## Question

A phase-change memory cell is a straight pillar of length $L$ between two electrodes. Its side wall lets no heat through, so the Joule heat has to leave through the two ends. With perfect thermal contacts I can find the current density at which the middle melts. Now each electrode interface has a thermal boundary resistance $R_b$.

How does $R_b$ enter the melting current density? Why does it appear as $4kR_b/L$, when there are just two interfaces? And what comes out for a 10 nm Sb cell in which the boundaries, rather than the pillar, limit the heat flow?

## Answer

The result is

$$
J_m=\sqrt{\frac{8k\,\Delta T}{\rho L^2\left(1+4kR_b/L\right)}},\qquad \Delta T=T_m-T_0 .
$$

Here $J_m$ is the steady current density at which the hottest plane of the pillar just reaches the melting temperature $T_m$. The 4 comes from comparing two temperature drops, as shown below.

### Premises and conventions

1. The pillar occupies $-L/2\le x\le L/2$ and has a constant cross-section. The current flows along $x$ with uniform density $J$.
2. The electrical resistivity $\rho$ and the thermal conductivity $k$ are positive constants.
3. The side wall is thermally insulating, and the temperature depends on $x$ alone.
4. Both electrodes are held at $T_0<T_m$.
5. Each interface has the same thermal boundary resistance $R_b$, defined as temperature jump divided by heat flux. Its unit is m² K/W.
6. The interfaces have no electrical resistance, and thermoelectric heat is left out. The heat source is therefore the Joule heat in the pillar.
7. The state is steady, and the pillar is solid up to the threshold.

### Step 1: the heat equation

Ohm's law gives the field $E=\rho J$, so the heat released per unit volume and time is $JE=\rho J^2$. Fourier's law gives the heat flux along $+x$ as

$$
q(x)=-k\,\frac{dT}{dx}.
$$

In the steady state, the flux leaving a thin slice exceeds the flux entering it by the heat released inside. Hence $dq/dx=\rho J^2$, or

$$
k\,\frac{d^2T}{dx^2}=-\rho J^2 .
$$

Integrating twice gives

$$
T(x)=-\frac{\rho J^2}{2k}x^2+Ax+B,
$$

with two constants $A$ and $B$ still to be found.

### Step 2: the boundary conditions

At the right end heat leaves along $+x$, and at the left end it leaves along $-x$. The definition of $R_b$ therefore reads

$$
-k\,T'(L/2)=\frac{T(L/2)-T_0}{R_b},\qquad
+k\,T'(-L/2)=\frac{T(-L/2)-T_0}{R_b}.
$$

Inserting the general solution turns these into

$$
\frac{\rho J^2L}{2}-kA=\frac{1}{R_b}\left(-\frac{\rho J^2L^2}{8k}+\frac{AL}{2}+B-T_0\right),
$$

$$
\frac{\rho J^2L}{2}+kA=\frac{1}{R_b}\left(-\frac{\rho J^2L^2}{8k}-\frac{AL}{2}+B-T_0\right).
$$

Subtract the second equation from the first:

$$
-2kA=\frac{AL}{R_b}\quad\Longrightarrow\quad A\left(2k+\frac{L}{R_b}\right)=0 .
$$

The bracket is positive, so $A=0$. With $A=0$ both equations give the same value of $B$:

$$
B=T_0+\frac{\rho J^2L^2}{8k}+\frac{\rho J^2LR_b}{2}.
$$

The temperature profile is thus

$$
T(x)=T_0+\frac{\rho J^2}{2k}\left(\frac{L^2}{4}-x^2\right)+\frac{\rho J^2LR_b}{2}.
$$

### Step 3: where melting starts

For $J\neq0$ the term $-x^2$ makes $x=0$ the hottest plane. Its temperature rise is

$$
T(0)-T_0=\underbrace{\frac{\rho J^2L^2}{8k}}_{\text{inside the pillar}}+\underbrace{\frac{\rho J^2LR_b}{2}}_{\text{across an interface}} .
$$

This answers the question about the 4. The pillar releases $\rho J^2L$ per unit cross-section. By symmetry, half of it leaves through each end, so the jump at either interface is $R_b\,\rho J^2L/2$. A path from the middle to an electrode crosses one interface, so this jump counts once. Its ratio to the drop inside the pillar is

$$
b\equiv\frac{\rho J^2LR_b/2}{\rho J^2L^2/(8k)}=\frac{4kR_b}{L}.
$$

The rise of the midplane can therefore be written as

$$
T(0)-T_0=\frac{\rho J^2L^2}{8k}\,(1+b).
$$

### Step 4: the melting current density

The midplane temperature increases with $J^2$. The threshold follows from setting $T(0)=T_m$:

$$
\Delta T=\frac{\rho J_m^2L^2}{8k}\left(1+\frac{4kR_b}{L}\right).
$$

Solving for the positive root gives

$$
\boxed{J_m=\sqrt{\frac{8k\,\Delta T}{\rho L^2\left(1+4kR_b/L\right)}}}
$$

No latent heat enters, because at the threshold the melting temperature is reached on a single plane, which has no volume.

### Step 5: the two limits

**Perfect thermal contacts, $b\to0$.** The bracket tends to 1, and

$$
J_m\to J_0=\frac1L\sqrt{\frac{8k\,\Delta T}{\rho}} .
$$

**Boundary-limited cell, $b\to\infty$.** The 1 in the bracket drops out against $b$, so $L^2(1+b)\to4kR_bL$ and

$$
J_m\to J_b=\sqrt{\frac{2\,\Delta T}{\rho LR_b}} .
$$

The conductivity $k$ has cancelled. The dependence on length has also changed: at fixed $\rho$, $R_b$ and $\Delta T$, halving $L$ raises $J_b$ by $\sqrt2$, whereas it doubles $J_0$.

At finite $b$, dividing the full formula by each limit gives

$$
\frac{J_m}{J_0}=\frac{1}{\sqrt{1+b}},\qquad \frac{J_m}{J_b}=\sqrt{\frac{b}{1+b}} .
$$

Both ratios are below 1 for finite positive $b$, so each limiting formula overestimates the threshold.

### Step 6: what the interface premise does

Premise 6 can be relaxed to show its effect. Give each interface an electrical contact resistance $r_c$, in Ω m². It releases $r_cJ^2$ per unit area. Let a fraction $f$ of this heat appear on the pillar side of the thermal boundary, and the rest on the electrode side.

The heat on the pillar side has to cross $R_b$ together with the heat from the pillar. The jump becomes $R_bJ^2(\rho L/2+fr_c)$, while the drop inside the pillar stays $\rho J^2L^2/(8k)$. The new threshold $J_c$ therefore satisfies

$$
\Delta T=J_c^2\left[\frac{\rho L^2}{8k}(1+b)+R_bfr_c\right].
$$

Dividing by the result of Step 4 gives

$$
\frac{J_c}{J_m}=\left[1+\frac{b}{1+b}\,\frac{2fr_c}{\rho L}\right]^{-1/2}.
$$

With the other parameters fixed, heat released on the pillar side of the contacts lowers the threshold. The boxed formula is then an upper bound, reached when $fr_c=0$.

### Numerical illustration: a model 10 nm Sb cell

Take a model cell of length $L=$ 10 nm with electrodes at $T_0=$ 300 K. The parameters standing for Sb and its interfaces are assumed:

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 900 K |
| Thermal conductivity $k$ | 15 W/(m K) |
| Resistivity $\rho$ | 10⁻⁶ Ω m |
| Boundary resistance $R_b$, each interface | 10⁻⁸ m² K/W |

The contact resistance $r_c$ is set to zero, as in Premise 6. The numbers below belong to this model.

The required temperature rise is $\Delta T=$ 600 K. The ratio of the two temperature drops is

$b=4kR_b/L=$ 60.

Since $b>1$, more of the temperature drop lies across the interface than inside the pillar. The full formula gives

$J_m=$ 3.44 × 10¹² A/m².

The boundary-limited formula gives $J_b=$ 3.46 × 10¹² A/m², which is higher by 0.83 %. Perfect thermal contacts would require $J_0=$ 2.68 × 10¹³ A/m², or 7.81 times $J_m$.

At the threshold the temperature falls by 9.84 K from the midplane to the end of the pillar, and by 590 K across the interface. The two drops add up to $\Delta T$.

The two limiting lines cross at $L=4kR_b=$ 600 nm, where $b=1$, and $J_m$ passes below the crossing as it bends from $J_b$ for short pillars to $J_0$ for long ones. The plot shows the three current densities against the pillar length, with $k$, $\rho$ and $R_b$ fixed at the values in the table and $\Delta T$ at 600 K.

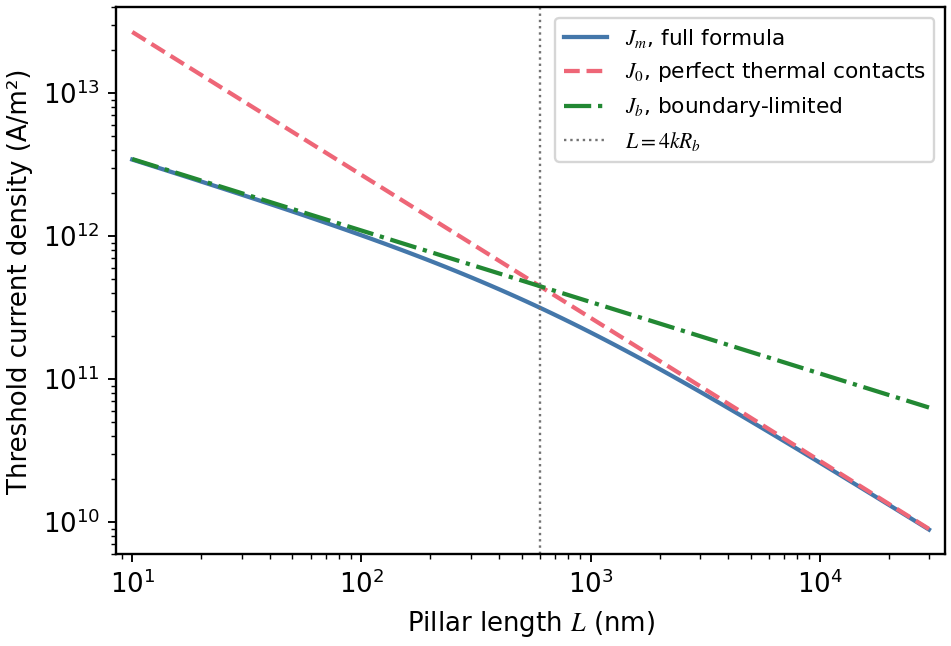

